## Diffusion-limited velocity of a liquid zone in a temperature gradient

A flat metal-rich liquid zone lies between two silicon crystals. Its interfaces move along $x$, toward higher temperature, with

$$v=\frac{D_L\,G}{C_S-C_L}\,\frac{dC_L}{dT}.$$

The comments below derive this formula and state what each symbol in it requires.

**1. On the symbols and premises.** $C_S$ is the number of silicon atoms per volume of crystal. $C_L(T)$ is the number of silicon atoms per volume of liquid in equilibrium with the crystal at temperature $T$. The premises are:

- The geometry is one-dimensional, and the crystal contains no metal.
- The cold-side crystal is at rest and defines the laboratory frame.
- At each fixed position occupied by liquid, $T=T_0+Gx$ with constant $G>0$.
- The liquid at each interface has the concentration $C_L(T)$ of that interface. This is the meaning of "diffusion-limited".
- The slope $m=dC_L/dT>0$ and the interdiffusion coefficient $D_L$ are constant over the temperatures considered.
- Silicon and metal have constant partial volumes per atom in the liquid, $\Omega$ and $\Omega_M$, and $\Omega=1/C_S$: a silicon atom takes up equal volume in liquid and crystal.
- Atoms are transported by diffusion driven by the concentration gradient, and by whatever uniform flow the volume balance demands.

**2. On the missing flow term.** Let $C$ and $C_M$ be the silicon and metal concentrations in the liquid, and $N$ and $N_M$ their total fluxes in the laboratory frame. The partial volumes fill space:

$$\Omega C+\Omega_M C_M=1 .$$

Define the volume velocity $u=\Omega N+\Omega_M N_M$. Multiplying the two continuity equations by $\Omega$ and $\Omega_M$ and adding them gives $\partial u/\partial x=0$, so $u$ is uniform in the liquid.

At the cold interface, which moves with velocity $v$, each species must be conserved. Relative to the interface, the fluxes on the crystal side and the liquid side are equal:

$$-C_S v=N-Cv,\qquad 0=N_M-C_M v .$$

Weighting these by $\Omega$ and $\Omega_M$ and adding gives

$$u=v\,(1-\Omega C_S).$$

With $\Omega=1/C_S$ this is $u=0$. The same sum at the hot interface, with a crystal velocity $w$ allowed there, gives $w=u=0$. Both crystals are therefore at rest, and Fick's law, written relative to the volume velocity, reduces to

$$N=-D_L\,\frac{\partial C}{\partial x}.$$

**3. On replacing the concentration gradient by $G\,dC_L/dT$.** Let the liquid start with the profile

$$C(x)=C_L(T_0+Gx),\qquad \frac{\partial C}{\partial x}=mG\equiv g .$$

This profile is linear, so $D_L\,\partial^2C/\partial x^2=0$. It is also independent of time at fixed $x$, so it satisfies the diffusion equation. It has the required value at each interface wherever that interface happens to be, because both the temperature and the profile are fixed in the laboratory frame. It therefore remains the solution while the interfaces move. The slope is $g$ for every zone thickness, which is why no thickness appears in the velocity.

**4. On the difference $C_S-C_L$.** Insert $N=-D_Lg$ into the silicon balance of comment 2:

$$-C_Sv=-D_Lg-C_Lv\quad\Longrightarrow\quad v\,(C_S-C_L)=D_L\,G\,\frac{dC_L}{dT}.$$

Division by $C_S-C_L$ gives the stated result. The term $C_Lv$ is present because the volume swept by an interface contains silicon before and after the sweep. At the hot interface, crystal with $C_S$ becomes liquid with $C_L$, and the diffusion flux has to remove the difference. At the cold interface the flux has to supply it.

**5. On the direction.** From $\Omega=1/C_S$ and the space-filling condition,

$$C_S-C_L=C_S\,\Omega_M C_M>0 .$$

With $m>0$ and $G>0$ it follows that $v>0$. Silicon diffuses toward $-x$, from the hot interface, where crystal dissolves, to the cold interface, where crystal grows. The zone moves the opposite way, toward the hot side.

**6. On one formula for two interfaces.** $C_L$ must be taken at the temperature of the interface in question. For the cold interface (c) and the hot interface (h),

$$v_c=\frac{D_Lg}{C_S-C_L(T_c)},\qquad v_h=\frac{D_Lg}{C_S-C_L(T_h)} .$$

Since $C_L(T_h)>C_L(T_c)$, the hot interface is the faster one and the zone widens. This widening is what conservation of the metal demands. By comment 5 the metal per area is

$$\int_{x_c}^{x_h}C_M\,dx=\frac{1}{\Omega_M C_S}\int_{x_c}^{x_h}(C_S-C)\,dx ,$$

and the time derivative of the last integral is

$$(C_S-C_L(T_h))\,v_h-(C_S-C_L(T_c))\,v_c=D_Lg-D_Lg=0 .$$

**7. On unequal silicon volumes.** Drop the premise $\Omega=1/C_S$ and let $g_c$ be the concentration slope in the liquid at the cold interface. Now $N=C_Lu-D_Lg_c$ with $u=v(1-\Omega C_S)$, and the silicon balance becomes

$$-C_Sv=C_Lv(1-\Omega C_S)-D_Lg_c-C_Lv .$$

The terms $\pm C_Lv$ cancel, leaving

$$v=\frac{D_L\,g_c}{C_S\,(1-\Omega C_L)} .$$

For $\Omega=1/C_S$ the denominator returns to $C_S-C_L$. The difference of concentrations in the formula thus rests on the equal-volume premise.

**8. On liquidus data given as atomic fractions.** Let $y(T)$ be the atomic fraction of silicon on the liquidus, and restore $\Omega=1/C_S$. The volume per atom of liquid is $V=y\Omega+(1-y)\Omega_M$, so

$$C_L=\frac{y}{V},\qquad \frac{dC_L}{dT}=\frac{\Omega_M}{V^2}\frac{dy}{dT},\qquad C_S-C_L=\frac{(1-y)\,\Omega_M}{\Omega V}.$$

The quotient of the last two gives

$$v=\frac{D_L\,G}{(1-y)\left[y+(1-y)\,\Omega_M/\Omega\right]}\,\frac{dy}{dT}.$$

For $\Omega_M=\Omega$ the bracket equals 1.

**9. On the time for a finite path.** Let the cold interface start at $X=0$, where the liquid has concentration $C_0$. After a displacement $X$ its concentration is $C_0+gX$, so

$$(C_S-C_0-gX)\,\frac{dX}{dt}=D_Lg .$$

Integration from $0$ to a distance $d$, with $C_0+gd<C_S$, gives

$$t=\frac{(C_S-C_0)\,d-\tfrac12 g\,d^2}{D_Lg}.$$

This is shorter than $d/v_c$ with the initial $v_c$, because the interface speeds up as $C_L$ rises.

**10. Numerical illustration: a gold-rich zone in silicon.** The zone is a model with these data:

| Quantity | Value | Status |
|---|---|---|
| Gradient $G$ | 50 K/cm | given |
| Initial zone thickness | 20 µm | given |
| Path $d$ of the cold interface | 500 µm | given |
| Silicon fraction $y$ at the cold interface | 0.4 | assumed |
| Liquidus slope $dy/dT$ there | 5 × 10⁻⁴ K$^{-1}$ | assumed |
| $D_L$ | 5 × 10⁻⁵ cm²/s | assumed |
| $\Omega$ | 20 Å$^3$ | assumed |
| $\Omega_M$ (gold) | 17 Å$^3$ | assumed |

Comment 8 converts the fractions into concentrations:

- $C_S=1/\Omega=$ 5.00 × 10²² cm$^{-3}$
- $C_L=$ 2.20 × 10²² cm$^{-3}$
- $dC_L/dT=$ 2.57 × 10¹⁹ cm$^{-3}$ K$^{-1}$

This last slope is taken as constant along the path, over which the temperature of the cold interface rises by 2.50 K. The initial velocity of the cold interface is

$$v_c=\frac{D_LG}{C_S-C_L}\frac{dC_L}{dT},$$

which gives 22.9 nm/s toward the hot side. Omitting $C_L$ from the denominator would multiply this value by $1-C_L/C_S=$ 0.560.

The two velocities coincide in a liquid with almost no silicon and separate as $y$ grows: the full formula rises ever more steeply, while the one without $C_L$ in the denominator falls. Both are plotted against the silicon fraction at the cold interface, with $G=$ 50 K/cm, $dy/dT=$ 5 × 10⁻⁴ K$^{-1}$, $D_L=$ 5 × 10⁻⁵ cm²/s and the atomic volumes of the table held fixed.

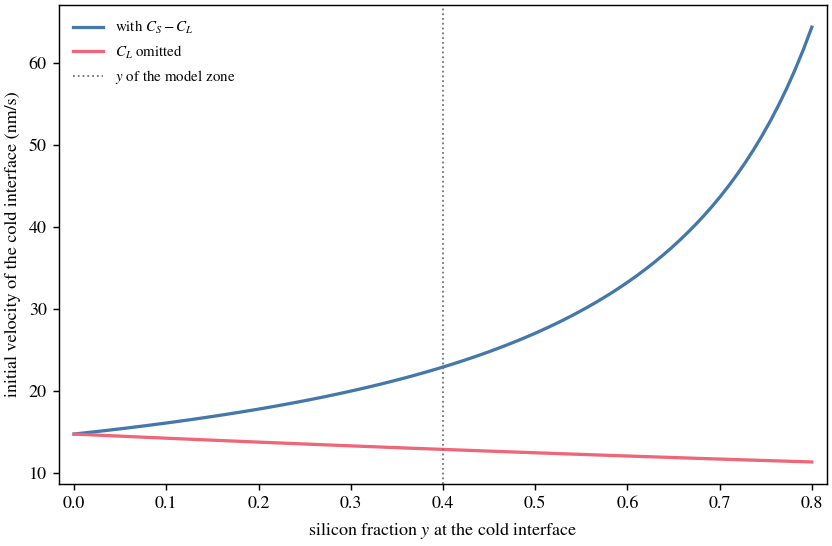

At the start the hot interface is faster by the fraction $v_h/v_c-1=$ 9.2 × 10⁻⁵. The cold interface covers the path in 21815 s, compared with 21840 s at constant initial velocity. These results belong to the model with its assumed parameters.